# Kissinger relation for the crystallisation peak

## Statement

An amorphous film is heated at a constant rate $Q>0$. Its crystalline fraction $x$ grows with the rate constant $K(T)=K_0e^{-E/kT}$, where $K_0>0$ and $E>0$ are constants, $k$ is the Boltzmann constant and $T$ is the absolute temperature. Let $T_p$ be the temperature at which $dx/dT$ is largest.

**(a) First-order kinetics.** If $dx/dt=K(1-x)$, then

$$\ln\frac{Q}{T_p^2}=\ln\frac{K_0k}{E}-\frac{E}{kT_p}. \tag{1}$$

**(b) Johnson–Mehl–Avrami–Kolmogorov (JMAK) kinetics.** If $x=1-e^{-\theta^n}$ with $\theta=\int K\,dt$ and constant $n\ge 1$, then

$$\ln\frac{Q}{T_p^2}=\ln\frac{K_0k}{E}-\frac{E}{kT_p}+\delta_n(u_p),\qquad u_p=\frac{E}{kT_p}, \tag{2}$$

$$\delta_n(u)=-\frac{2}{u}\left(1-\frac1{n^2}\right)+O(u^{-2}). \tag{3}$$

The correction vanishes for $n=1$, and for every $n\ge1$ it tends to zero as $kT_p/E\to0$.

**(c) Slope.** When $Q$ is varied, the local slope of $\ln(Q/T_p^2)$ against $1/(kT_p)$ is $-E_{\rm app}$, with

$$E_{\rm app}=E\left[1-\frac{2}{u_p^2}\left(1-\frac1{n^2}\right)+O(u_p^{-3})\right]. \tag{4}$$

## Premises and conventions

1. The film has one uniform temperature, with $dT/dt=Q$.
2. In (a) the ramp starts below $T_p$ with any fraction $x<1$. In (b) the integral $\theta$ is taken from $T=0$, where $K$ vanishes, and $x=0$ there.
3. In (b) the thermal history enters through $\theta$ alone, with the same $K_0$, $E$ and $n$ throughout the ramp.
4. The sheet conductance $G=1/R_s$ is linear in $x$: $G=G_a+(G_c-G_a)x$, with temperature-independent $G_c>G_a>0$.
5. The logarithms take the numerical values of $Q/T_p^2$ and $K_0k/E$ in the same unit, $\mathrm{K^{-1}\,s^{-1}}$.

By premise 4, $dG/dT=(G_c-G_a)\,dx/dT$, so $T_p$ is read at the maximum of $dG/dT$. The steepest fall of $R_s$ itself lies lower. Indeed $-dR_s/dT=R_s^2\,dG/dT$. At and above $T_p$ the factor $R_s^2$ is falling and $dG/dT$ is not rising, so the product is already falling.

## Proof of (a)

Write $r=dx/dt=K(1-x)$. Since $dx/dT=r/Q$ and $Q$ is constant, $r$ and $dx/dT$ peak together. The chain rule gives

$$\frac1K\frac{dK}{dt}=\frac{d}{dt}\left(-\frac{E}{kT}\right)=\frac{EQ}{kT^2}\equiv a(T). \tag{5}$$

Differentiating $r$ and using $dx/dt=K(1-x)$,

$$\frac{dr}{dt}=\frac{dK}{dt}(1-x)-K\frac{dx}{dt}=r\,(a-K).$$

Here $r>0$, because $1-x$ decays exponentially in $\int K\,dt$ and stays positive. As $T$ rises from 0 without bound, $a$ falls from infinity to zero while $K$ rises from zero to $K_0$. Hence $a-K$ changes sign once, from positive to negative, and $r$ has a single maximum, where

$$\frac{EQ}{kT_p^2}=K_0e^{-E/kT_p}.$$

Multiplying by $k/E$ and taking logarithms gives (1). No approximation has entered.

## Proof of (b)

**The integral $\theta$.** With $dt=dT/Q$ and the substitution $s=E/kT'$,

$$\theta=\frac{K_0}{Q}\int_0^T e^{-E/kT'}dT'=\frac{K_0E}{kQ}\int_u^\infty\frac{e^{-s}}{s^2}\,ds,\qquad u=\frac{E}{kT}.$$

Setting $s=u+v$ takes out the factor $e^{-u}/u^2$. Since $K_0e^{-u}=K$ and $E/(kQu^2)=kT^2/(EQ)=1/a$,

$$\theta=\frac{K}{a}\,h(u),\qquad h(u)=\int_0^\infty\frac{e^{-v}}{(1+v/u)^2}\,dv=u\,e^u\mathrm E_2(u), \tag{6}$$

where $\mathrm E_2(u)=\int_1^\infty e^{-us}s^{-2}ds$. The first integrand in (6) shows that $0<h<1$ and that $h$ increases with $u$.

**The peak.** From $x=1-e^{-\theta^n}$ and $d\theta/dt=K$, the rate is $r=n\theta^{n-1}Ke^{-\theta^n}$. Its logarithmic derivative is

$$\frac{d\ln r}{dt}=(n-1)\frac K\theta+a-n\theta^{n-1}K.$$

Multiplying by $\theta/K>0$ and inserting $a\theta/K=h$ gives

$$\frac{\theta}{K}\frac{d\ln r}{dt}=n-1+h-n\theta^n. \tag{7}$$

As $T$ rises, $u$ and therefore $h$ fall, while $\theta$ grows from zero without bound. The right side of (7) thus decreases from $n$ to negative values and has one zero, which is the maximum of $r$. There

$$\theta_p=\left[1-\frac{1-h}{n}\right]^{1/n}. \tag{8}$$

By (6), $K=a\theta_p/h$ at the peak, that is,

$$K_0e^{-u_p}=\frac{EQ}{kT_p^2}\,\frac{\theta_p}{h}.$$

Solving for $Q/T_p^2$ and taking logarithms gives (2) with

$$\delta_n(u)=\ln h-\frac1n\ln\left(1-\frac{1-h}{n}\right). \tag{9}$$

For $n=1$ the two terms cancel, in agreement with (a).

**Size of the correction.** For $s\ge0$, Taylor's theorem gives $1-2s\le(1+s)^{-2}\le1-2s+3s^2$. Put $s=v/u$, multiply by $e^{-v}$ and integrate, using $\int_0^\infty ve^{-v}dv=1$ and $\int_0^\infty v^2e^{-v}dv=2$:

$$1-\frac2u\le h\le1-\frac2u+\frac6{u^2}. \tag{10}$$

So $w=1-h=2/u+O(u^{-2})$. Expanding (9) gives $\delta_n=-w+w/n^2+O(w^2)$, which is (3).

The ratio $u=E/kT_p$ is varied in the plot of the full correction (9) and the leading term of (3), with $n$ held at 3/2 or 3. For each $n$ the leading term lies below the full correction at small $u$, and the two curves draw together as both approach zero at large $u$. The correction is larger in magnitude for $n=3$ than for $n=3/2$.

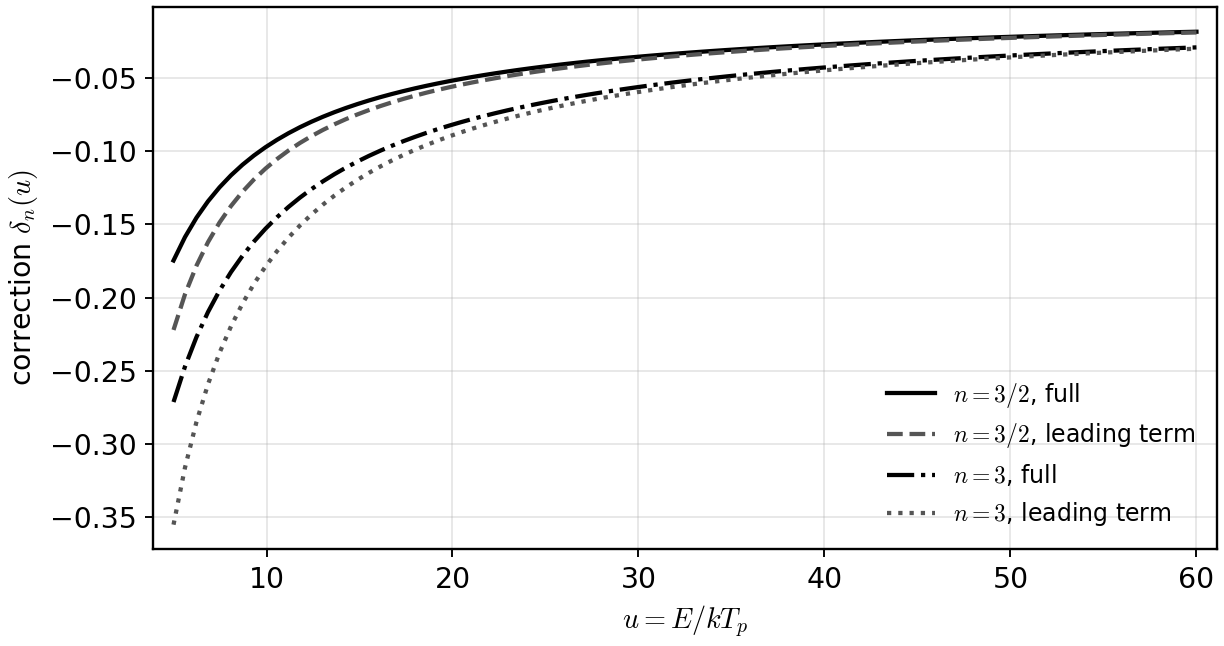

The sign of $\delta_n$ follows without expansion. Since $0<1-w/n<1$ and $1/n\le1$,

$$(1-w/n)^{1/n}\ge1-w/n\ge1-w=h,$$

and therefore $\delta_n\le0$, with strict inequality for $n>1$. The second term of (9) is non-negative, so (10) also gives $\delta_n\ge\ln(1-2/u)$ for $u>2$. This bound does not depend on $n$.

## Proof of (c)

Let $\beta=1/(kT_p)$, so that $u_p=E\beta$. Differentiating (2) with respect to $\beta$ gives a slope $-E\,[1-\delta_n'(u_p)]$. From (9) and (6),

$$\delta_n'=h'\left[\frac1h-\frac{1}{n^2}\,\frac{1}{1-(1-h)/n}\right],\qquad h'=\frac2{u^2}\int_0^\infty\frac{v\,e^{-v}}{(1+v/u)^3}\,dv.$$

The last integral is $1+O(1/u)$ and the bracket is $1-1/n^2+O(1/u)$. Their product gives $\delta_n'=2(1-1/n^2)/u^2+O(u^{-3})$, and (4) follows. The correction to the slope is thus of second order in $kT_p/E$, while the correction to $\ln(Q/T_p^2)$ is of first order.

## Numerical illustration: ramped sheet-resistance test

Take a model film for a test on N-doped Ge$_2$Sb$_2$Te$_5$. The activation energy $E$ = 2.5 eV, the prefactor $K_0$ = 10²⁴ s⁻¹ and the JMAK exponent $n$ = 3 are assumed, so the results belong to the model. Two ramps are run, at 0.1 K/s and 1 K/s.

Substituting $T_p=E/(ku_p)$ in (2) gives an equation for $u_p$:

$$u_p+2\ln u_p-\delta_n(u_p)=\ln\frac{K_0E}{kQ}. \tag{11}$$

Its roots, with $\delta_1=0$ for first order, give the following peak temperatures.

| $Q$ (K/s) | $T_p$, first order (K) | $T_p$, JMAK (K) |
|---|---|---|
| 0.1 | 486.26 | 486.48 |
| 1 | 505.11 | 505.36 |

The JMAK peaks lie higher, as $\delta_n<0$ requires in (11).

Now treat the two JMAK peak temperatures as readings and apply (1) to both. Subtracting the two equations eliminates $K_0$:

$$E_{\rm K}=k\,\frac{\ln(Q_2/T_{p2}^2)-\ln(Q_1/T_{p1}^2)}{1/T_{p1}-1/T_{p2}}.$$

The result is $E_{\rm K}$ = 2.4988 eV, which is 0.049 % below the assumed energy. The prefactor follows from (1) at the slower ramp,

$$K_{0,\rm K}=\frac{E_{\rm K}Q_1}{kT_{p1}^2}\,e^{E_{\rm K}/kT_{p1}},$$

and equals 0.943 times the assumed $K_0$. For this model film, the Kissinger line therefore returns the activation energy with a smaller relative error than the prefactor.